\section*{Logarithmic broadening of analogue levels after programming}

\subsection*{Problem}

A model HfO$_2$ resistive memory cell stores an analogue level as its conductance $G$. The last programming pulse ends at $t=0$ and leaves defects in metastable sites. The model has four premises.

\begin{itemize}
\item The defect barriers $E$ form a Poisson process of uniform density $n_E$ (mean number per cell and unit energy) on $0\le E\le E_{\max}$. Each programming attempt draws a new, independent set.
\item Each defect hops independently at the rate $\Gamma(E)=\nu e^{-E/k_BT}$, at constant temperature $T$. It hops once and does not return.
\item Each hop adds a step $\delta$ to $G$. The steps are independent of one another, of the barriers and of the hop times, with $\langle\delta\rangle=0$ and $\langle\delta^2\rangle=s^2$.
\item The verify is an instantaneous, noise-free read that accepts a cell if $G$ equals its target. A rejected cell is programmed again.
\end{itemize}

Averages run over an ensemble of cells. The assumed parameters are $\nu=10^{13}\,\mathrm{s^{-1}}$, $n_E=100\,\mathrm{eV^{-1}}$, $E_{\max}=1.5\,\mathrm{eV}$ and $s=0.2\,\mu\mathrm{S}$, so the numerical results belong to the model. The temperature is $T=300\,\mathrm{K}$, and the lowest and highest targets are $W=90\,\mu\mathrm{S}$ apart.

\begin{enumerate}
\item[(a)] For a verify at $t=0$, derive the variance $\sigma^2(t)$ of a level.
\item[(b)] Evaluate $\sigma$ from one microsecond to one day after verify.
\item[(c)] How many equally spaced levels fit if neighbours must be at least $6\sigma$ apart?
\item[(d)] Repeat the one-day result for a verify delayed to $t_v=1\,\mathrm{ms}$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Variance.}
The probability $p$ that a defect has hopped obeys $\dot p=\Gamma(1-p)$ with $p(0)=0$, so $p=1-e^{-\Gamma t}$. By the thinning theorem for Poisson processes, the number $N$ of completed hops is Poisson distributed with mean
\begin{equation}
\Lambda(t)=n_E\int_0^{E_{\max}}\left[1-\exp\left(-\nu t\,e^{-E/k_BT}\right)\right]dE .
\end{equation}
The conductance change is $\Delta G=\sum_{i=1}^{N}\delta_i$. Its mean is zero. At fixed $N$ the cross terms $\langle\delta_i\delta_j\rangle$ with $i\ne j$ vanish, leaving a mean square $Ns^2$. The Poisson average is therefore
\begin{equation}
\sigma^2(t)=\sum_{N=0}^{\infty}Ns^2\,\frac{\Lambda^Ne^{-\Lambda}}{N!}=s^2\Lambda(t).
\label{eq:var}
\end{equation}

To find $\Lambda$, substitute $u=\nu t\,e^{-E/k_BT}$, so that $dE=-k_BT\,du/u$. With $x=\nu t$ and $y=\nu t\,e^{-E_{\max}/k_BT}$,
\begin{equation}
\Lambda=n_Ek_BT\left[\mathrm{Ein}(x)-\mathrm{Ein}(y)\right],
\qquad
\mathrm{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,du .
\end{equation}
Integration by parts gives
\begin{equation}
\mathrm{Ein}(x)=(1-e^{-x})\ln x-\int_0^\infty e^{-u}\ln u\,du+\int_x^\infty e^{-u}\ln u\,du .
\end{equation}
The first integral equals $-\gamma$, where $\gamma=0.5772$ is Euler's constant. A second integration by parts turns the last integral into $e^{-x}\ln x+\mathrm{E}_1(x)$, with $\mathrm{E}_1(x)=\int_x^\infty e^{-u}\,du/u$. Hence $\mathrm{Ein}(x)=\ln x+\gamma+\mathrm{E}_1(x)$ and
\begin{equation}
\Lambda=n_Ek_BT\left[\ln(\nu t)+\gamma+r\right],
\qquad
r=\mathrm{E}_1(x)-\mathrm{Ein}(y).
\end{equation}
Since $0<\mathrm{E}_1(x)<e^{-x}/x<1/x$, and $1-e^{-u}<u$ implies $0<\mathrm{Ein}(y)<y$, the remainder satisfies $-y<r<1/x$.

Define $E_*=k_BT\ln(\nu t)$, the barrier for which $\Gamma t=1$; then $y=e^{-(E_{\max}-E_*)/k_BT}$. For $\nu t\gg1$ and $E_{\max}-E_*\gg k_BT$ both bounds are small, and Eq.~\eqref{eq:var} becomes
\begin{equation}
\boxed{\sigma^2(t)\simeq s^2n_Ek_BT\left[\ln(\nu t)+\gamma\right].}
\label{eq:log}
\end{equation}
Each decade of time advances $E_*$ by $k_BT\ln10$ and so adds the same mean number of hops.

\paragraph{(b) Numbers.}
With $k_BT=25.9\,\mathrm{meV}$, the pure number $n_Ek_BT$ is $2.59$, and the prefactor is
\begin{equation}
A=s^2n_Ek_BT=(0.2\,\mu\mathrm{S})^2\times 100\,\mathrm{eV^{-1}}\times 0.0259\,\mathrm{eV}=0.103\,(\mu\mathrm{S})^2 .
\end{equation}
Over the interval, $1/x$ is largest at one microsecond, where it is $1.00 \times 10^{-7}$, and $y$ is largest at one day, where it is $5.47 \times 10^{-8}$. Both conditions of Eq.~\eqref{eq:log} are thus met. At one day, $t=86400\,\mathrm{s}$,
\begin{equation}
\sigma^2=0.103\,(\mu\mathrm{S})^2\times(41.30+0.58)=4.33\,(\mu\mathrm{S})^2 .
\end{equation}
The other times follow in the same way.

\begin{center}
\begin{tabular}{lccc}
\hline
Time after verify & $E_*$ (eV) & $\Lambda$ & $\sigma$ ($\mu$S) \\
\hline
1 $\mu$s & $0.417$ & $43.2$ & $1.31$ \\
1 ms & $0.595$ & $61.0$ & $1.56$ \\
1 s & $0.774$ & $78.9$ & $1.78$ \\
1 h & $0.986$ & $100$ & $2.00$ \\
1 day & $1.07$ & $108$ & $2.08$ \\
\hline
\end{tabular}
\end{center}

The variance grows by $A\ln10=0.238\,(\mu\mathrm{S})^2$ per decade. Across these $10.9$ decades the width grows by a factor of $1.58$.

\paragraph{(c) Number of levels.}
A set of $M$ levels has the spacing $W/(M-1)$, so the largest allowed number is
\begin{equation}
M=\left\lfloor\frac{W}{6\sigma}\right\rfloor+1 .
\label{eq:levels}
\end{equation}
At one microsecond $6\sigma=7.88\,\mu\mathrm{S}$ and $M=12$. At one day $6\sigma=12.5\,\mu\mathrm{S}$ and $M=8$.

\paragraph{(d) Delayed verify.}
An accepted cell is now on target at $t_v$, so its error a time $\tau$ later comes from the hops between $t_v$ and $t_v+\tau$. The hop times form a Poisson process, whose counts in disjoint intervals are independent. Selecting cells at $t_v$ therefore leaves the statistics of later hops unchanged. With the conditions of Eq.~\eqref{eq:log} met at both times,
\begin{equation}
\sigma_v^2(\tau)=s^2\left[\Lambda(t_v+\tau)-\Lambda(t_v)\right]\simeq A\ln\left(1+\frac{\tau}{t_v}\right),
\end{equation}
where $\nu$ and $\gamma$ have cancelled. One day after verify,
\begin{equation}
\sigma_v^2=0.103\,(\mu\mathrm{S})^2\times 18.3=1.89\,(\mu\mathrm{S})^2,
\qquad
\sigma_v=1.37\,\mu\mathrm{S}.
\end{equation}
Equation~\eqref{eq:levels} then gives $M=11$ instead of $8$. The gain arises because, on average, $61.0$ of the $108$ hops of the first day occur before the delayed verify and no longer contribute to the error.

The time after verify, $\tau$, runs from one microsecond to one day in the plot, which shows the level width at $T=300\,\mathrm{K}$ for a verify at $t=0$ and for verifies delayed to $t_v=1\,\mathrm{ms}$ and $t_v=1\,\mathrm{s}$. After a delayed verify the width stays small until $\tau$ approaches $t_v$, and for $\tau\gg t_v$ the variance grows by the same $A\ln10$ per decade as without the delay. The horizontal lines mark the largest widths $W/[6(M-1)]$ that allow 8 and 11 levels; only the curve for the verify at $t=0$ crosses the lower line within the day.

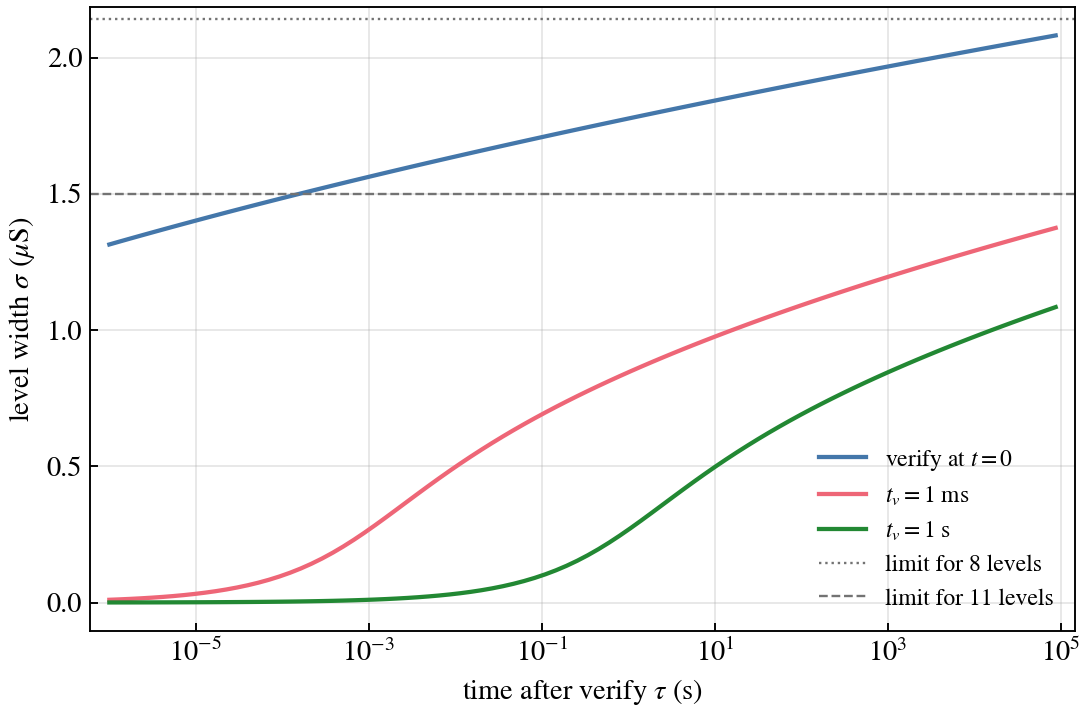

